Boltzmann–Matano extraction of D(C) from an interdiffusion profile at a SiGe/Si heterointerface

STATEMENT

Let C(x,t) be the concentration of Ge at position x after an anneal of duration t, with x increasing from the SiGe layer into the Si. Let the interdiffusion coefficient D depend on C alone. For the premises P1 to P5 below, one profile taken at time t gives

D(C*) = −(1/(2t)) · (dx/dC)|C* · ∫ from C_R to C* of x dC   (1)

for every C* strictly between the terminal concentrations. Here C_R is the concentration at x → +∞, which is zero for pure Si. The origin of x depends on the boundary data.

(a) Diffusion couple. Two semi-infinite sides start with C_L at x < 0 and C_R at x > 0. The origin is the Matano plane, fixed by

∫ from C_R to C_L of x dC = 0.   (2)

(b) Constant source. The surface x = 0 is held at C_s and the solid x > 0 starts with C_R. The origin is the surface, and condition (2) is not imposed.

PREMISES

P1. Diffusion is one-dimensional. The density N of lattice sites is constant, and the fluxes of Ge and Si are equal and opposite in the frame of x. The Ge flux is J = −D(C) ∂C/∂x.

P2. Atoms are conserved, so that ∂C/∂t = −∂J/∂x, or

∂C/∂t = ∂/∂x [D(C) ∂C/∂x].   (3)

D has the same value wherever and whenever the composition is the same.

P3. The initial and boundary data are those of (a) or (b), and they admit one bounded solution.

P4. C is continuous and piecewise differentiable, J is continuous for t > 0, and C is strictly monotonic in x where it lies between its terminal values.

P5. At each far end J tends to zero, and C approaches its terminal value fast enough that x times the remaining difference tends to zero and the integrals below converge.

PROOF

Step 1. The profile depends on x/√t alone.

For a number k > 0 define C_k(x,t) = C(kx, k²t). Its time derivative carries a factor k². Its two space derivatives together also carry k², so C_k satisfies equation (3). The data are unchanged as well: multiplying x by k leaves the sign of x unchanged in case (a), and it leaves the surface x = 0 and the region x > 0 unchanged in case (b). By the uniqueness in P3, C_k = C. With a fixed reference time t₁ and k = √(t₁/t) this reads

C(x,t) = C(x√(t₁/t), t₁).

The right-hand side contains x and t in the combination η = x/√t alone.

A SiGe layer of finite thickness h with a blocking outer surface does not have this invariance, because the scaling turns h into h/k. It is covered by case (a) when the layer is treated as semi-infinite.

Step 2. The diffusion equation becomes an ordinary one.

From ∂η/∂x = 1/√t and ∂η/∂t = −η/(2t) follow

∂C/∂t = −(η/(2t)) dC/dη,
∂/∂x [D ∂C/∂x] = (1/t) d/dη [D dC/dη].

Equating the two and multiplying by t gives

−(η/2) dC/dη = d/dη [D dC/dη].   (4)

Step 3. One integration isolates D.

Integrate (4) from η*, where C = C*, to +∞. The quantity D dC/dη equals −J√t, so it is continuous and vanishes at the far end. Hence

−(1/2) ∫ from η* to ∞ of η (dC/dη) dη = −D(C*) (dC/dη)|η*.

Because C is monotonic, C can replace η as the variable of integration. The limits become C* and C_R, and exchanging them changes the sign:

(1/2) ∫ from C_R to C* of η dC = −D(C*) (dC/dη)|η*.

Division by −dC/dη gives

D(C*) = −(1/2) (dη/dC)|C* ∫ from C_R to C* of η dC.

At fixed t, η = x/√t. The derivative and the integral each contribute a factor 1/√t, which produces equation (1).

Step 4. The origin in a diffusion couple.

Integrating (4) over the whole η axis makes the right-hand side zero, since the flux vanishes at both ends. The left-hand side then gives condition (2). The origin used in Step 1 is the original interface, so under these premises the Matano plane and the original interface coincide.

Suppose that the recorded depth is z = x + z_M, with z_M unknown. Substitution of x = z − z_M in (2) yields

z_M = [∫ from C_R to C_L of z dC] / (C_L − C_R).   (5)

Integration by parts turns (2) into an atom balance:

∫ from −∞ to 0 of (C_L − C) dx = ∫ from 0 to ∞ of (C − C_R) dx.   (6)

What the left side has lost, the right side has gained.

Step 5. The origin at a constant source.

In case (b) the flux need not vanish at x = 0. Letting C* tend to C_s in (1) and solving for the integral gives

∫ from C_R to C_s of x dC = 2t J(0,t).

A nonzero surface flux therefore makes this integral nonzero. Shifting the origin to force it to zero would contradict the boundary data. This completes the proof.

A FORM WITHOUT AN ORIGIN

Define Y = (C − C_R)/(C_L − C_R), which falls from 1 to 0 as x increases. The concentration scale cancels between the two factors of (1), so

D = −(1/(2t)) (dx/dY)|Y* · K,  K = ∫ from 0 to Y* of x dY.   (7)

Let x* be the position of Y*, and let

A = ∫ from x* to ∞ of Y dx,
B = ∫ from −∞ to x* of (1 − Y) dx.

Integration by parts gives K = x*Y* + A. Condition (2) also gives K = −∫ from Y* to 1 of x dY, and integration by parts with Y − 1 turns this into K = −x*(1 − Y*) + B. Multiply the first expression by 1 − Y*, the second by Y*, and add. The terms in x* cancel:

K = (1 − Y*) A + Y* B.   (8)

A and B are areas bounded by the profile and do not depend on where the depth scale starts. Equation (8) thus checks the position of the Matano plane.

Both areas are positive and dx/dY is negative, so every profile that meets the monotonicity and convergence conditions returns a positive D. A single profile therefore cannot test whether D depends on C alone. Two anneal times at the same temperature provide a test: by Step 1, each composition must lie at the same x/√t in both profiles.

EFFECT OF A WRONG ORIGIN

Let distances in a couple be measured from a plane z_o instead of z_M. The distance used is then x + δ, with δ = z_M − z_o. The slope is unchanged and K becomes K + δY*. The extracted value is

D′ = D (1 + δY*/K).   (9)

TWO CLOSED-FORM CHECKS

Let λ be a positive constant with the dimension of length divided by the square root of time.

Couple. Take Y = (1 − x/(λ√t))/2 for |x| ≤ λ√t, with Y = 1 to the left and Y = 0 to the right. Then x = λ√t (1 − 2Y), dx/dY = −2λ√t and K = λ√t Y(1 − Y). Equation (7) gives

D = λ² Y(1 − Y).

Direct substitution confirms it. Since Y(1 − Y) = (1 − x²/(λ²t))/4,

D ∂Y/∂x = −(λ/(8√t)) (1 − x²/(λ²t)).

Its x derivative is x/(4λt^(3/2)), which equals ∂Y/∂t. The flux vanishes at both edges and is continuous there.

Constant source. Take Y = 1 − x/(λ√t) for 0 ≤ x ≤ λ√t and Y = 0 beyond, where Y is now formed with C_s in place of C_L. With x counted from the surface, K = λ√t (Y − Y²/2) and dx/dY = −λ√t, so that

D = (λ²/4) Y(2 − Y).

Here Y(2 − Y) = 1 − x²/(λ²t), and therefore

D ∂Y/∂x = −(λ/(4√t)) (1 − x²/(λ²t)).

Its x derivative is x/(2λt^(3/2)), again equal to ∂Y/∂t. Both profiles are straight lines, yet their D(Y) differ because their boundary data differ.

NUMERICAL ILLUSTRATION: A MODEL SiGe/Si COUPLE

A model layer of Si(1−c)Ge(c) with Ge site fraction c_L = 0.3 lies on pure Si and is annealed for t = 3600 s at constant temperature. Since C = Nc with constant N, c may replace C in equations (1) to (9). The depth z is measured from the wafer surface. The profile after the anneal is represented by a parameter p:

c = (c_L/2) erfc(p),
z = z_f + a p − b √(1 + p²),

with the assumed values z_f = 200 nm, a = 12 nm and b = 6 nm. Because a > b, z increases with p and c decreases with depth.

The layer is treated as semi-infinite. At p = −6, which lies at z = 91.5 nm, the difference 1 − Y is 1.08 × 10⁻¹⁷. It is smaller still at the wafer surface, which has a lower p.

Matano plane. Here Y = erfc(p)/2 and dY = −w dp, with w = exp(−p²)/√π. The integral of w over all p is 1, and the integral of p w is zero by symmetry. Equation (5) therefore becomes

z_M = z_f − b m,  m = ∫ from −∞ to ∞ of √(1 + p²) w dp.

Numerically m = 1.200 and z_M = 192.8 nm. The half-height plane, c = c_L/2, has p = 0 and lies at z_f − b = 194.0 nm.

The atom balance (6) holds about z_M. The Ge that crossed this plane would fill the sites of a layer 1.03 nm thick.

Slope and integral. Differentiating z and Y with respect to p gives

dx/dY = −√π exp(p²) [a − b p/√(1 + p²)].

With x = z − z_M, the integral in (7) is

K = a exp(−p*²)/(2√π) − b ∫ from p* to ∞ of [√(1 + p²) − m] w dp.

For each chosen c*, the equation erfc(p*)/2 = c*/c_L supplies p*. Equation (7) then gives:

c* = 0.05: z = 200.9 nm, K = 1.85 nm, D = 6.26 × 10⁻¹⁷ cm²/s
c* = 0.10: z = 197.4 nm, K = 2.90 nm, D = 8.03 × 10⁻¹⁷ cm²/s
c* = 0.15: z = 194.0 nm, K = 3.39 nm, D = 1.00 × 10⁻¹⁶ cm²/s
c* = 0.20: z = 190.1 nm, K = 3.27 nm, D = 1.21 × 10⁻¹⁶ cm²/s
c* = 0.25: z = 184.5 nm, K = 2.39 nm, D = 1.45 × 10⁻¹⁶ cm²/s

In this model D rises with Ge fraction at each listed step, and the last value is 2.31 times the first.

The middle value can be checked by hand. At p* = 0 the remaining integral in K covers half of an even function whose full integral is zero, so it vanishes. Then K = a/(2√π), dx/dY = −√π a, and D = a²/(4t), which is the tabulated value.

The last value can be checked without the Matano plane. For c* = 0.25, the areas are A = 9.29 nm and B = 1.01 nm, and equation (8) reproduces K = 2.39 nm.

If the half-height plane were taken as the origin, δ would be −1.20 nm. By equation (9), the value at c* = 0.25 would drop from 1.45 × 10⁻¹⁶ to 8.40 × 10⁻¹⁷ cm²/s, a reduction of 41.9 percent. At c* = 0.05 the reduction would be 10.8 percent. In this model couple, locating the Matano plane thus matters more at the last listed composition than at the first.

The extracted D is plotted against the Ge fraction c* for both choices of origin, with c_L = 0.3, t = 3600 s, a = 12 nm and b = 6 nm held fixed. Measured from the Matano plane, D rises over the whole plotted range. Measured from the half-height plane, the same profile gives lower values that pass through a false maximum and then fall.

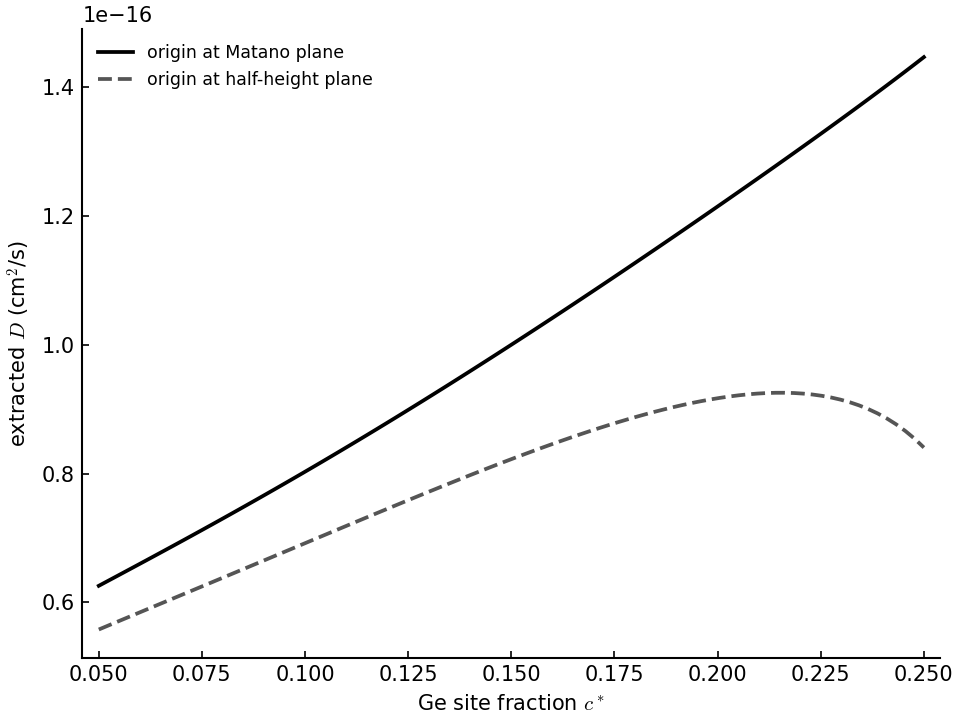

